On log–log axes, a power law is a straight line whose slope is the exponent. An exponential keeps steepening. Both appear here, as the memory needed to store the density matrix of $N$ two-level emitters. The orange curve keeps every element. The teal one keeps only those that remain distinct when the initial state and the dynamics treat all emitters alike.

Start with the dotted lines: each marks 1024 times the memory of the one below. Follow the marker labels upward, taking differences along orange and ratios along teal.

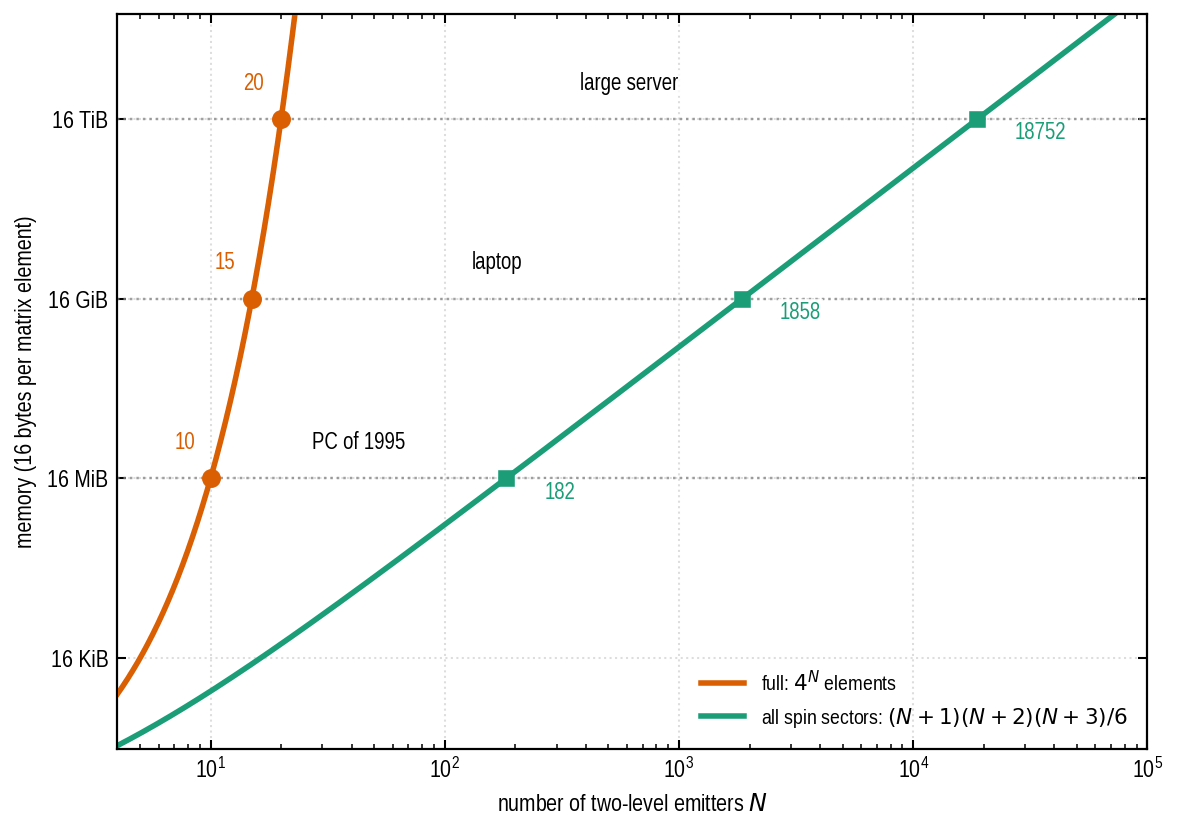

The orange differences are equal because $1024 = 4^5$. The teal ratios are close to $1024^{1/3} \approx 10.1$, so memory grows as $N^3$. Take that exponent from the upper right: at the lower left the teal curve is flatter, because the added constants in $(N+1)(N+2)(N+3)$ still count.

So extra memory *adds* emitters on orange and *multiplies* them on teal.

**Now use it.** Upgrade the laptop from 16 to 128 GiB, a factor of 8. Where does each marker go?

*Teal:* $8^{1/3} = 2$, so double the laptop label. *Orange:* $\log_4 8 = 1.5$, so add one whole emitter. If each emitter has its own decay rate, the teal reduction generally fails, and that single emitter is all the upgrade buys.